# Exponential broadening after a single long migration event

I want the shape that a thin boron layer takes when each atom sits still for most of the anneal and moves in rare, long migrations. The result I derive is an exponential displacement law for one migration, an exponential tail at early times, and ordinary diffusion at late times, all from one model.

## Premises and conventions

1. Depth $x$ is measured from the initial layer, positive into the crystal. All concentrations depend on $x$ and time $t$ alone.
2. A dopant is either immobile, with concentration $s(x,t)$, or mobile, with concentration $m(x,t)$. An immobile dopant becomes mobile at rate $g$. A mobile one diffuses with diffusivity $D_m$ and is immobilised at rate $r$.
3. The positive constants $g$, $r$ and $D_m$ do not depend on position, time or concentration, and there is no drift.
4. At $t=0$ all dopants are immobile in a sheet of areal density $N$, so $s=N\delta(x)$ and $m=0$.
5. The crystal first extends to infinity on both sides. I add a surface later.
6. Migrations are short compared with the waiting time between them. I impose this as the limit $r/g\to\infty$ at fixed $g$, $t>0$ and

$$L=\sqrt{D_m/r}.$$

Then $rt=(r/g)\,gt\to\infty$ as well, so each migration is also short compared with the anneal.

The balance equations are

$$\frac{\partial s}{\partial t}=-gs+rm,\qquad
\frac{\partial m}{\partial t}=D_m\frac{\partial^2 m}{\partial x^2}+gs-rm .$$

My Fourier convention is $\hat f(k)=\int_{-\infty}^{\infty}f(x)e^{-ikx}\,dx$.

## Step 1: one migration

The immobilisation rate is the same wherever the dopant is, so the duration $\tau$ of a migration is independent of its path and has density $re^{-r\tau}$. For a given $\tau$, diffusion gives a Gaussian displacement of variance $2D_m\tau$. Averaging over $\tau$ gives the displacement density

$$p(x)=\int_0^\infty re^{-r\tau}\,
\frac{e^{-x^2/(4D_m\tau)}}{\sqrt{4\pi D_m\tau}}\,d\tau .$$

The transform of the Gaussian is $e^{-D_mk^2\tau}$. Therefore

$$\hat p(k)=\int_0^\infty re^{-(r+D_mk^2)\tau}\,d\tau
=\frac{r}{r+D_mk^2}=\frac{1}{1+k^2L^2}.$$

To invert this, I transform a two-sided exponential. It is even, so only the cosine contributes:

$$\int_{-\infty}^{\infty}\frac{e^{-|x|/L}}{2L}e^{-ikx}\,dx
=\frac1L\int_0^\infty e^{-x/L}\cos(kx)\,dx
=\frac1L\,\frac{1/L}{1/L^2+k^2}=\frac{1}{1+k^2L^2}.$$

The two transforms agree. Since an integrable function is fixed by its transform up to values on a set of measure zero, and both functions here are continuous,

$$\boxed{p(x)=\frac{1}{2L}e^{-|x|/L}},\qquad L=\sqrt{D_m/r}.$$

Its integral is $\hat p(0)=1$. Its mean is zero by symmetry, and its variance is

$$\int_{-\infty}^{\infty}x^2p(x)\,dx=\frac1L\int_0^\infty x^2e^{-x/L}\,dx=2L^2 .$$

The exponential thus comes from Gaussian displacements whose durations are exponentially distributed.

## Step 2: many dopants, any number of migrations

Now I return to the balance equations. With $\kappa=k^2L^2$, we have $D_mk^2=r\kappa$, and the transformed equations are

$$\partial_t\hat s=-g\hat s+r\hat m,\qquad
\partial_t\hat m=g\hat s-r(1+\kappa)\hat m .$$

A solution proportional to $e^{\mu t}$ requires

$$\mu^2+b\mu+gr\kappa=0,\qquad b=g+r(1+\kappa).$$

The discriminant is

$$b^2-4gr\kappa=(g+r-r\kappa)^2+4r^2\kappa>0,$$

so there are two distinct real roots. The slow one, written without a difference of large terms, is

$$\mu_s=\frac{-b+\sqrt{b^2-4gr\kappa}}{2}
=-\frac{2gr\kappa}{b+\sqrt{b^2-4gr\kappa}} .$$

When $r\to\infty$ at fixed $L$ and $k$, both $b/r$ and $\sqrt{b^2-4gr\kappa}/r$ tend to $1+\kappa$. Hence

$$\mu_s\to-\frac{g\kappa}{1+\kappa},\qquad
\mu_f=-b-\mu_s\to-\infty .$$

The initial conditions $\hat s(0)=N$ and $\partial_t\hat s(0)=-gN$ give

$$\hat s=N\left[Ae^{\mu_st}+(1-A)e^{\mu_ft}\right],\qquad
1-A=\frac{g+\mu_s}{\mu_s-\mu_f}\to0 .$$

The fast term vanishes. The first balance equation gives $\hat m=(\partial_t\hat s+g\hat s)/r$, which also tends to zero: the slow part is bounded before division by $r$, and in the fast part $\mu_f/r$ stays bounded while its amplitude and its exponential vanish.

The total concentration $C=s+m$ therefore has the limiting transform

$$\hat C(k,t)=N\exp\left(-gt\,\frac{\kappa}{1+\kappa}\right)
=Ne^{-gt}\exp\left[gt\,\hat p(k)\right],$$

where I used $\kappa/(1+\kappa)=1-\hat p$. Expanding the last exponential gives

$$C(x,t)=Ne^{-gt}\left[\delta(x)+\sum_{n=1}^{\infty}\frac{(gt)^n}{n!}p_n(x)\right],$$

with $\hat p_n=\hat p^{\,n}$. By the convolution theorem, $p_n$ is the density of a sum of $n$ independent displacements drawn from $p$. The weights are Poisson probabilities with mean $gt$. Thus $e^{-gt}$ is the fraction that has never migrated, and $gt\,e^{-gt}$ is the fraction that has migrated once.

## Step 3: early times

For $gt\ll1$ I keep the first order in $gt$:

$$\boxed{C(x,t)\simeq N\left[(1-gt)\,\delta(x)+\frac{gt}{2L}e^{-|x|/L}\right]}.$$

The two tails together hold the fraction $gt$, half on each side. At this order their amplitude grows linearly in time while their decay length stays at $L$.

I need to show that the omitted terms vanish at fixed $x$. For $n\ge1$, $0<\hat p^{\,n}\le\hat p$, so the inverse transform gives

$$0\le p_n(x)\le\frac1{2\pi}\int_{-\infty}^{\infty}\hat p(k)\,dk=p(0)=\frac1{2L}.$$

Relative to the single-migration term, all terms with $n\ge2$ together are therefore at most

$$e^{|x|/L}\,\frac{e^{gt}-1-gt}{gt},$$

which tends to zero with $gt$ at fixed $x/L$.

The distance matters, as the two-migration term shows. For $x>0$ I split the convolution at $0$ and $x$:

$$p_2(x)=\frac1{4L^2}\left[\frac L2e^{-x/L}+xe^{-x/L}+\frac L2e^{-x/L}\right]
=\frac{1+x/L}{4L}e^{-x/L}.$$

By symmetry, $x$ becomes $|x|$ for the other side. The ratio of the two-migration term to the single-migration term is

$$\frac{(gt)^2p_2/2}{gt\,p}=\frac{gt}{4}\left(1+\frac{|x|}{L}\right).$$

A single exponential at depth $x$ therefore requires $gt(1+|x|/L)\ll4$, in addition to a small total migrated fraction.

The condition $rt\gg1$ also has a direct meaning. To first order in $g$, dopants leave the sheet at rate $g$ per dopant. One that leaves at $t'$ has been immobilised by time $t$ with probability $1-e^{-r(t-t')}$. The immobilised migrated fraction is

$$\int_0^t g\left[1-e^{-r(t-t')}\right]dt'
=gt\left[1-\frac{1-e^{-rt}}{rt}\right].$$

It becomes $gt$ when $rt\to\infty$.

## Step 4: late times

The second moment follows from the curvature of the transform at $k=0$:

$$\langle x^2\rangle=-\frac1N\left.\frac{\partial^2\hat C}{\partial k^2}\right|_{k=0}=2gtL^2 .$$

This is the mean number of migrations, $gt$, times the variance of one migration, $2L^2$. Equating it to $2Dt$ gives $D=gL^2$.

Equal variances do not prove equal shapes, so I scale the wave number as $k=q/(L\sqrt{gt})$. Then

$$\frac{\hat C}{N}=\exp\left[-\frac{q^2}{1+q^2/(gt)}\right]
\longrightarrow e^{-q^2}\qquad(gt\to\infty).$$

The limit is the transform of a Gaussian with variance $2$ in the scaled coordinate $x/(L\sqrt{gt})$. By Lévy's continuity theorem the scaled distribution converges to that Gaussian, and

$$\boxed{D=gL^2}.$$

For finite $r/g$, the small-$k$ part of the quadratic in Step 2 gives $\mu_s\simeq-gD_mk^2/(g+r)$. The corresponding diffusivity is

$$D=\frac{gD_m}{g+r}=\frac{gL^2}{1+g/r},$$

so $gL^2$ is its value for $g\ll r$.

## Step 5: a surface above the layer

For an ultra-shallow implant I place a surface at $x=-d$. As a further premise, it reflects mobile boron, so $\partial m/\partial x=0$ there. Even reflection about $x=-d$ replaces the half-crystal by an infinite one with equal sheets at $0$ and $-2d$. The reflected problem is symmetric, which makes the flux vanish at the surface. By linearity, each $p_n(x)$ becomes $p_n(x)+p_n(x+2d)$.

Below the sheet, $x>0$, the single-migration contribution is then

$$C_1(x,t)=\frac{N\,gt\,e^{-gt}}{2L}\left(1+e^{-2d/L}\right)e^{-x/L}.$$

Reflection raises the amplitude and leaves the decay length unchanged.

## Numerical illustration: boron during a brief anneal

I model the implant as a sheet of 10¹⁴ boron atoms per cm², at 5 nm below a reflecting silicon surface. The anneal lasts 5 s at 700 °C. For this temperature I assume $D_m=$ 10⁻¹⁰ cm²/s, $r=$ 100 s⁻¹ and $g=$ 0.01 s⁻¹. The results belong to this model system.

The migration length is

$$L=\sqrt{D_m/r},$$

which gives 10 nm. The mean number of migrations is $gt=$ 0.0500, and the migrated fraction is $1-e^{-gt}=$ 4.88 percent. The time-scale ratios are $rt=$ 500 and $g/r=$ 1.00 × 10⁻⁴. The finite-duration correction $(1-e^{-rt})/(rt)$ to the tail weight is 0.00200.

At $x=$ 20 nm below the sheet I find:

| Contribution | Boron concentration (cm⁻³) |
|---|---:|
| One migration, $C_1$ | 4.40 × 10¹⁷ |
| Two migrations, $C_2$ | 1.80 × 10¹⁶ |
| Two or more, by numerical Fourier inversion | 1.83 × 10¹⁶ |
| Gaussian with $D=gL^2$ and the same surface | 2.60 × 10¹¹ |

Here $C_2$ is $Ne^{-gt}(gt)^2/2$ times $p_2(x)+p_2(x+2d)$. Its ratio to $C_1$ is 0.0409, so single migrations supply most of the boron at this depth. Their exponential falls by a factor of ten every $L\ln10=$ 23.0 nm.

The long-time diffusivity is $gL^2=$ 1.00 × 10⁻¹⁴ cm²/s. Using it in a Gaussian at this early time gives a concentration smaller than $C_1$ by a factor of 1.69 × 10⁶. The second moment grows at the same rate in both descriptions without a surface, but here the tail is set by the few atoms that have completed one long migration.

The Gaussian starts far above the single-migration contribution but plunges below it at a depth of about one migration length, while $C_1$ falls along a straight line on the logarithmic scale and $C_2$ stays well beneath it. The curves show these three concentrations against depth below the sheet after 5 s, with $g=$ 0.01 s⁻¹, $L=$ 10 nm and the reflecting surface 5 nm above the sheet. The boron that has never migrated remains in the sheet at $x=0$ and is not included in $C_1$ or $C_2$.

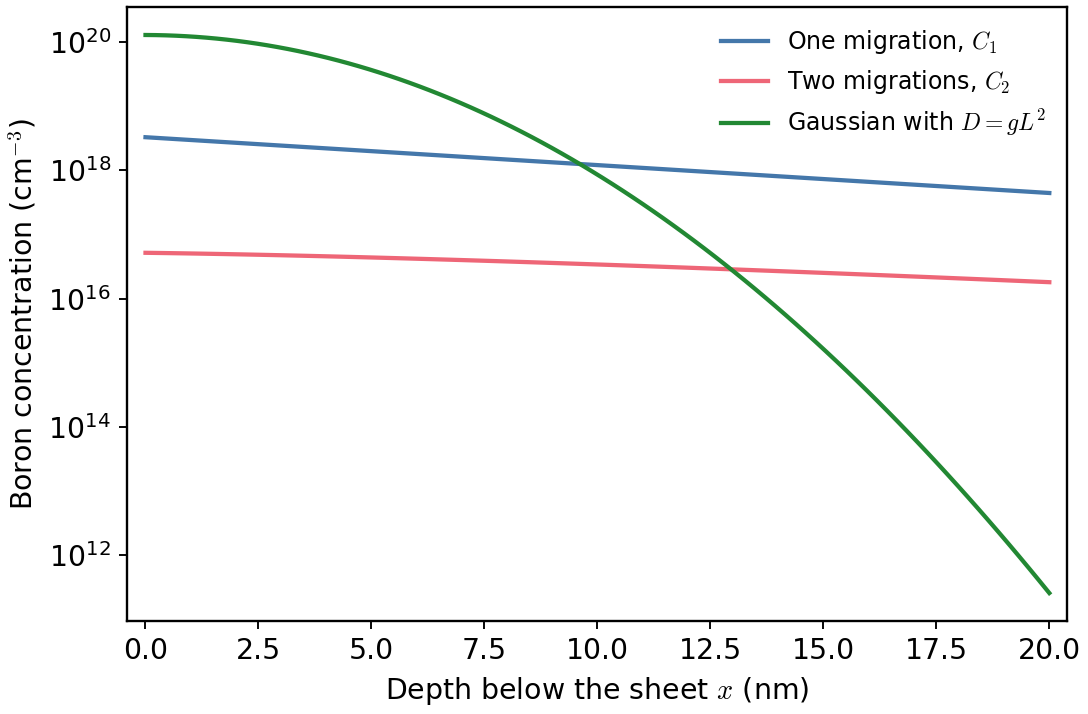

